# Centre or surface: the leakiest depth of a germanium double gate

**General statement.** In a one-mode model of an n-channel double gate with a uniformly doped, fully depleted p-type film, the potential across the film at the virtual cathode is (with the amplitude $B$ approximated for large $kL$)

$$\psi(y)=\psi_s-\frac{qN_A}{2\varepsilon_s}\left(\frac{t_s^2}{4}-y^2\right)+B\cos(ky),\qquad B\simeq 2\sqrt{b_1c_1}\,e^{-kL/2}.$$

The centre leaks most when

$$B\left(1-\cos\frac{kt_s}{2}\right)>\frac{qN_At_s^2}{8\varepsilon_s},\qquad\text{approximately}\qquad Bk^2>\frac{qN_A}{\varepsilon_s}.$$

The derivation below gives the first inequality without approximation, with the exact amplitude $B$ of the model, and shows what the two simplified forms change.

## Model and conventions

- $x$ runs from source ($0$) to drain ($L$), and $y$ is measured from mid-film. The film fills $|y|<t_s/2$.
- $q>0$, and an electron has potential energy $-q\psi$.
- The acceptor density $N_A$ is uniform. Mobile charge is left out of Poisson's equation (subthreshold).
- Two identical insulators of thickness $t_i$ and permittivity $\varepsilon_i$ separate the film from two gates at equal potential. Insulators and interfaces carry no charge.
- Electrons follow Boltzmann statistics with one quasi-Fermi level across the film at the virtual cathode, so their density varies with depth as $e^{q\psi/k_BT}$. The "leakiest" depth is the one with the highest density there.

Split the potential into $\psi=\psi_1(y)+u(x,y)$. The part $\psi_1$ carries the doping and the gate voltage. In the film it is

$$\psi_1=\psi_s-\frac{qN_A}{2\varepsilon_s}\left(\frac{t_s^2}{4}-y^2\right),$$

and in the insulators it is linear up to the gate potential. Here $\psi_s$ is the surface value of $\psi_1$ alone. The rest, $u$, obeys Laplace's equation and vanishes on the gates.

## The single mode

Take $u=X(x)Y(y)$ with $Y=\cos(ky)$ in the film and

$$Y=\cos\theta\,\frac{\sin[k(t_s/2+t_i-|y|)]}{\sin(kt_i)},\qquad \theta=\frac{kt_s}{2},$$

in the insulators. $Y$ is continuous and vanishes on the gates. Continuity of the normal displacement requires

$$\tan\theta\,\tan(kt_i)=\frac{\varepsilon_i}{\varepsilon_s}.$$

The left side rises from zero to infinity while both angles stay below $\pi/2$, so there is one root in that range. This is the mode used here, and $\cos(ky)>0$ throughout the film.

The model's contacts excite this mode alone: $u=b_1Y$ at $x=0$ and $u=c_1Y$ at $x=L$, with $b_1,c_1>0$. Since $X''=k^2X$, a solution with an interior minimum has the form

$$X=B\cosh[k(x-x_m)],\quad b_1=B\cosh(kx_m),\quad c_1=B\cosh[k(L-x_m)].$$

Adding the two arguments gives

$$kL=\operatorname{arcosh}\frac{b_1}{B}+\operatorname{arcosh}\frac{c_1}{B}. \tag{1}$$

Taking the hyperbolic cosine of (1) and solving for $B$ gives

$$B=\frac{\sqrt{2b_1c_1\cosh kL-b_1^2-c_1^2}}{\sinh kL}. \tag{2}$$

The minimum lies inside the channel if $\cosh kL$ exceeds both $b_1/c_1$ and $c_1/b_1$. It sits at the same $x_m$ for every depth in the film, because $\psi_1$ does not depend on $x$ and $u$ is the single product $X(x)\cos(ky)$ with $\cos(ky)>0$ there. The line $x=x_m$ is the virtual cathode, and on it $\psi(y)$ has the form stated at the top.

## Which depth wins?

On the virtual cathode

$$\frac{d\psi}{dy}=y\left[\frac{qN_A}{\varepsilon_s}-Bk^2\,\frac{\sin(ky)}{ky}\right].$$

Since $\sin z/z$ falls for $0<z<\pi$, the bracket rises with $|y|$ and changes sign at most once, from negative to positive. A stationary point away from the centre is therefore a minimum, and the highest potential is at the centre or at the surfaces. Their difference decides:

$$\Delta=\psi(0)-\psi(t_s/2)=B(1-\cos\theta)-\frac{qN_At_s^2}{8\varepsilon_s}. \tag{3}$$

The centre leaks most when $\Delta>0$. For $N_A=0$ this holds for every $B>0$.

At fixed $B$, equation (3) sets a doping limit $N_x$, while the curvature at the centre changes sign at $N_c$:

$$N_x=\frac{8\varepsilon_sB(1-\cos\theta)}{qt_s^2},\qquad N_c=\frac{\varepsilon_sBk^2}{q},\qquad \frac{N_x}{N_c}=\left[\frac{\sin(\theta/2)}{\theta/2}\right]^2.$$

For $0<\theta<\pi/2$ the ratio lies between $8/\pi^2$ and 1. The condition $Bk^2>qN_A/\varepsilon_s$ is thus necessary but not sufficient: between $N_x$ and $N_c$ the centre is a local maximum, yet the surfaces are higher.

## Numbers

The film is 15 nm thick with $N_A$ = 10¹⁶ cm⁻³, $L$ = 30 nm and a temperature of 300 K. Germanium has a relative permittivity of 16.2 (compiled value, Ioffe Institute, 300 K). Assumed model parameters are an insulator of relative permittivity 20 and thickness 2 nm, and contact amplitudes $b_1$ = 0.3 V and $c_1$ = 0.6 V.

1. The mode condition gives $\theta$ = 1.29 and $1/k$ = 5.82 nm.
2. Equation (2) gives $B$ = 64.0 mV, and the virtual cathode lies at $x_m$ = 13.0 nm.
3. The mode raises the centre above the surface by 46.2 mV. The doping lowers it by 0.314 mV.
4. The net result is $\Delta$ = 45.9 mV, so the electron density at the centre is 5.90 times that at the surface.

In this lightly doped model film the centre is the leakiest path.

**A case where the curvature test misleads.** Keep $B$ and raise the doping to $\sqrt{N_xN_c}$ = 1.58 × 10¹⁸ cm⁻³. Then $Bk^2>qN_A/\varepsilon_s$ still holds, but $\Delta$ = −3.36 mV. The potential falls from the centre to a minimum at $|y|$ = 3.75 nm, then rises to a higher value at the surfaces, which now leak most.

The plot below shows the potential across the film at the virtual cathode, measured from $\psi_s$, for three dopings at fixed $B$ = 64.0 mV and $t_s$ = 15 nm. At $N_x$ the centre is level with the surfaces, and at $N_c$ its local maximum has just vanished. At the doping between them the centre is still a local maximum but already lies below the surfaces.

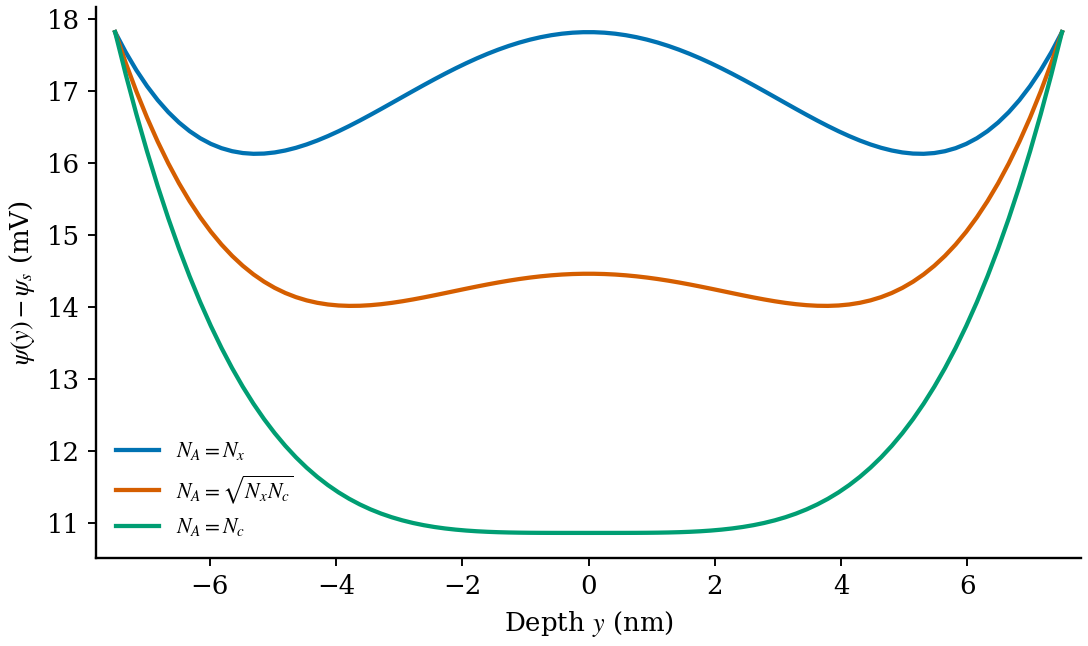

## Comparison with the general statement

For $z\ge1$, $\operatorname{arcosh}z<\ln(2z)$, and the two approach each other as $z$ grows. Equation (1) then yields

$$B<2\sqrt{b_1c_1}\,e^{-kL/2},$$

with the ratio of the two sides tending to 1 as $kL\to\infty$. This is the amplitude in the general statement.

Equation (1) also gives a crossover length. With $b_1$, $c_1$ and $N_A$ fixed, $B$ falls as $L$ grows. Setting $\Delta=0$ gives

$$B_x=\frac{qN_At_s^2}{8\varepsilon_s(1-\cos\theta)},\qquad L_x=\frac1k\left[\operatorname{arcosh}\frac{b_1}{B_x}+\operatorname{arcosh}\frac{c_1}{B_x}\right],$$

provided $B_x$ is below both amplitudes. Channels that have a virtual cathode and are shorter than $L_x$ leak most at the centre, longer ones at the surfaces.

The last column uses both simplifications, the exponential amplitude and $Bk^2>qN_A/\varepsilon_s$:

| Quantity | One-mode model | Simplified general form |
|---|---|---|
| $B$ at $L$ = 30 nm (mV) | 64.0 | 64.5 |
| Doping limit for centre leakage at that $L$ (cm⁻³) | 1.47 × 10¹⁸ | 1.70 × 10¹⁸ |
| Crossover length at $N_A$ = 10¹⁶ cm⁻³ (nm) | 88.2 | 89.8 |

Both simplifications act in the same direction: one overstates $B$, the other overstates $1-\cos\theta$ by using $\theta^2/2$. The simplified form therefore overstates the range of doping and length in which the centre leaks most. At the stated light doping and channel length, both columns select the centre.